# Auger lifetime versus doping in a four-level model

**Student:** Doping adds carriers, and Auger recombination needs carriers. Shouldn't the Auger lifetime then be longest in undoped material?

**Lecturer:** Let a small model decide. Take four equally spaced levels $d, v, c, h$ at energies $-E_g,\,0,\,E_g,\,2E_g$, each with $N$ states per volume. Levels $v$ and $c$ stand for the band edges; $d$ and $h$ take up the hot hole and the hot electron. The model includes two kinds of event, both of which conserve energy:

- electron process: $c+c \leftrightarrow v+h$, with total energy $2E_g$ on both sides;
- hole process: $c+d \leftrightarrow v+v$, with total energy $0$ on both sides.

The letters show where the two participating electrons sit. Read from left to right, each event is a recombination; from right to left, it is impact ionisation.

**Student:** What do you assume about the occupations?

**Lecturer:** They are uncorrelated. Fast relaxation keeps $c$ and $h$ at one quasi-Fermi level $F_n$, and $v$ and $d$ at another, $F_p$, all at temperature $T$. A hot carrier therefore returns to its band edge, and each net event removes one electron from $c$ and one hole from $v$. Auger events are the model's sole recombination channel.

## Detailed balance

**Student:** Then you need a separate rate constant for impact ionisation.

**Lecturer:** No, because the golden rule contains the same squared matrix element in both directions. With one constant $W_n$ for the electron process and one constant $W_p$ for the hole process, the net rates per volume are

$$R_n = W_n\left[f_c^2(1-f_v)(1-f_h) - (1-f_c)^2 f_v f_h\right],$$

$$R_p = W_p\left[f_c f_d(1-f_v)^2 - (1-f_c)(1-f_d)f_v^2\right].$$

For each level $f/(1-f)=e^{(F-E)/k_BT}$, with the quasi-Fermi level $F$ that belongs to it. Dividing the second term by the first gives the same ratio in both brackets:

$$\frac{\text{reverse}}{\text{forward}} = e^{-(F_n-F_p)/k_BT}.$$

Now let the carriers be dilute: $n=Nf_c\ll N$, $p=N(1-f_v)\ll N$ and $e^{-E_g/k_BT}\ll 1$. Then $f_h\to 0$, $f_d\to 1$, and

$$np = n_i^2\,e^{(F_n-F_p)/k_BT},\qquad n_i = N e^{-E_g/2k_BT}.$$

The forward rates become $C_n n^2p$ and $C_p np^2$, with $C_n=W_n/N^3$ and $C_p=W_p/N^3$. Subtracting the reverse rates gives the net recombination rate

$$U = (C_n n + C_p p)(np-n_i^2).$$

**Student:** Impact ionisation starts from a hot electron. Why is its rate $C_n n_i^2\,n$, proportional to all the electrons?

**Lecturer:** Because the hot population is $n\,e^{-E_g/k_BT}$, a fixed fraction of $n$ at given temperature.

**Student:** Real bands have many states. Does the formula survive?

**Lecturer:** Yes, under the same premises. Consider any event from conduction states $E_1,E_2$ to a valence state $E_v$ and a hot state $E_h$, with $E_1+E_2=E_v+E_h$. The ratio of reverse to forward rate is again $e^{-(F_n-F_p)/k_BT}$. In the dilute limit each forward rate is proportional to $e^{(2F_n-F_p)/k_BT}$, hence to $n^2p$. The sum over events then enters $C_n$ alone, and the mirrored argument gives $C_p$. The four levels replace that sum by one term.

## From rate to lifetime

**Lecturer:** Let the dopants be fully ionised, and add equal excess densities: $n=n_0+\delta$, $p=p_0+\delta$, with $n_0p_0=n_i^2$. Then $np-n_i^2=\delta(n_0+p_0+\delta)$. Defining $\tau=\delta/U$,

$$\tau=\frac{1}{(n_0+p_0+\delta)\,(C_n n+C_p p)}.$$

For $\delta\to0$, complete the square:

$$\frac1\tau=\left(\sqrt{C_n}\,n_0-\sqrt{C_p}\,p_0\right)^2+n_i^2\left(\sqrt{C_n}+\sqrt{C_p}\right)^2.$$

The second term does not depend on doping. The first is never negative and vanishes when $\sqrt{C_n}\,n_0=\sqrt{C_p}\,p_0$. Therefore

$$n_0^{*}=n_i\left(\frac{C_p}{C_n}\right)^{1/4},\qquad \tau_{\max}=\frac{1}{n_i^2\left(\sqrt{C_n}+\sqrt{C_p}\right)^2}.$$

**Student:** But $n_0+p_0$ is smallest at $n_0=n_i$. Why isn't that the best point?

**Lecturer:** The low-injection rate is a product, $(n_0+p_0)(C_nn_0+C_pp_0)$. The first factor is smallest at $n_i$, the second at $n_i\sqrt{C_p/C_n}$. The maximum of $\tau$ lies at the geometric mean of these two densities. It coincides with the undoped point when $C_n=C_p$.

## Numbers for a germanium-like model at 400 K

**Student:** Put in numbers, then.

**Lecturer:** The compiled gap of Ge is 0.66 eV at 300 K (Wing 2021); I assume that the model keeps this gap at 400 K. I also assume $N$ = 10¹⁹ cm⁻³, $C_n$ = 10⁻³¹ cm⁶/s and $C_p$ = 4 × 10⁻³¹ cm⁶/s. The results therefore belong to the model. They begin with $n_i$ = 6.95 × 10¹⁴ cm⁻³.

The optimum has $n_0^{*}$ = 9.83 × 10¹⁴ cm⁻³ and $p_0^{*}$ = 4.92 × 10¹⁴ cm⁻³. Charge neutrality then requires a net donor density $N_D-N_A=n_0^{*}-p_0^{*}$ = 4.92 × 10¹⁴ cm⁻³. The closed low-injection formula gives:

| Doping | $n_0$ (cm⁻³) | $p_0$ (cm⁻³) | $\tau$ (s) |
|---|---|---|---|
| p-type | 4.83 × 10¹² | 10¹⁷ | 2.50 × 10⁻⁴ |
| undoped or fully compensated | 6.95 × 10¹⁴ | 6.95 × 10¹⁴ | 2.07 |
| optimum | 9.83 × 10¹⁴ | 4.92 × 10¹⁴ | 2.30 |
| n-type | 10¹⁷ | 4.83 × 10¹² | 0.00100 |

**Student:** So a little net donor doping lengthens the lifetime?

**Lecturer:** In this model, yes: by a factor of 1.11 relative to the undoped case. Here $C_p>C_n$, so replacing some holes by electrons lowers the rate until the two squared terms $C_nn_0^2$ and $C_pp_0^2$ are equal. For $C_n>C_p$ the optimum lies on the p-type side.

Which net doping gives the longest lifetime when the ratio of the two Auger coefficients changes? The plot shows the closed low-injection formula at 400 K for three ratios, with $n_i$ = 6.95 × 10¹⁴ cm⁻³ and $\sqrt{C_nC_p}$ = 2.00 × 10⁻³¹ cm⁶/s held fixed. The maximum sits at zero net doping for equal coefficients, on the donor side for $C_p=4C_n$, and equally far on the acceptor side for $C_p=C_n/4$.

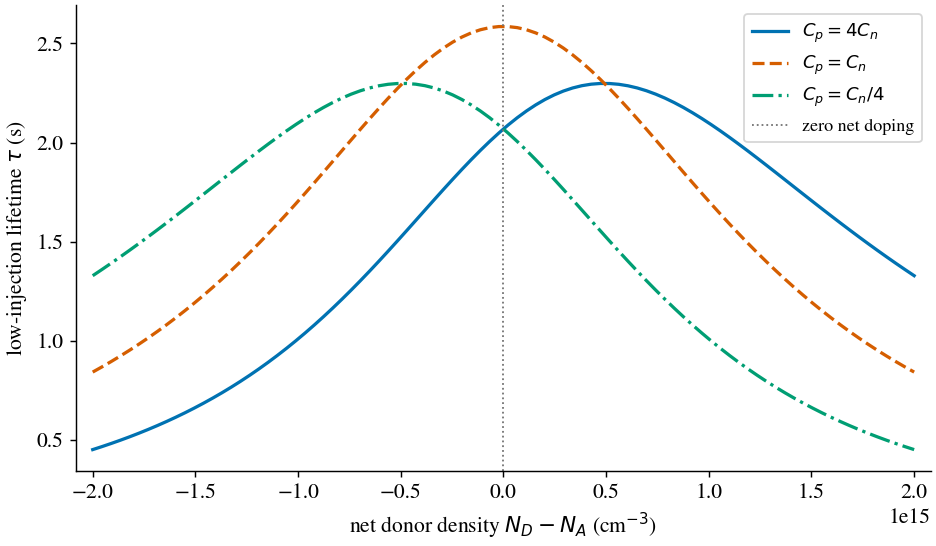

**Student:** You dropped the blocking factors to get there. Does the maximum survive with the full Fermi occupations?

**Lecturer:** Put them back into $R_n+R_p$, keep $W_n=C_nN^3$ and $W_p=C_pN^3$, and take a small excess $\delta$ = 0.0001 $n_i$. A numerical search over doping gives:

| | Full four-level rates | Closed formula |
|---|---|---|
| $n_0^{*}/n_i$ | 1.414 | 1.414 |
| $\tau_{\max}$ (s) | 2.298 | 2.298 |

In both rows the relative difference is below 0.001.

## The limits

**Student:** And far from the maximum?

**Lecturer:** At low injection, one squared term takes over under strong doping:

$$\tau\to\frac{1}{C_nn_0^2}\ \text{(n-type)},\qquad \tau\to\frac{1}{C_pp_0^2}\ \text{(p-type)}.$$

When $\delta$ greatly exceeds both $n_0$ and $p_0$, the electron and hole densities both approach $\delta$, so

$$\tau\to\frac{1}{(C_n+C_p)\,\delta^2}.$$

At the optimum doping, an excess of 10¹⁷ cm⁻³ gives $\tau$ = 1.96 × 10⁻⁴ s from the full injection formula and 2.00 × 10⁻⁴ s from this limit. The two agree within 3%, and so do the strongly doped rows of the first table with their own limits.

**Student:** Then the undoped point is special when the two coefficients match, and otherwise the maximum moves.

**Lecturer:** Yes. It moves towards the carrier type with the smaller Auger coefficient, by the fourth root of the coefficient ratio.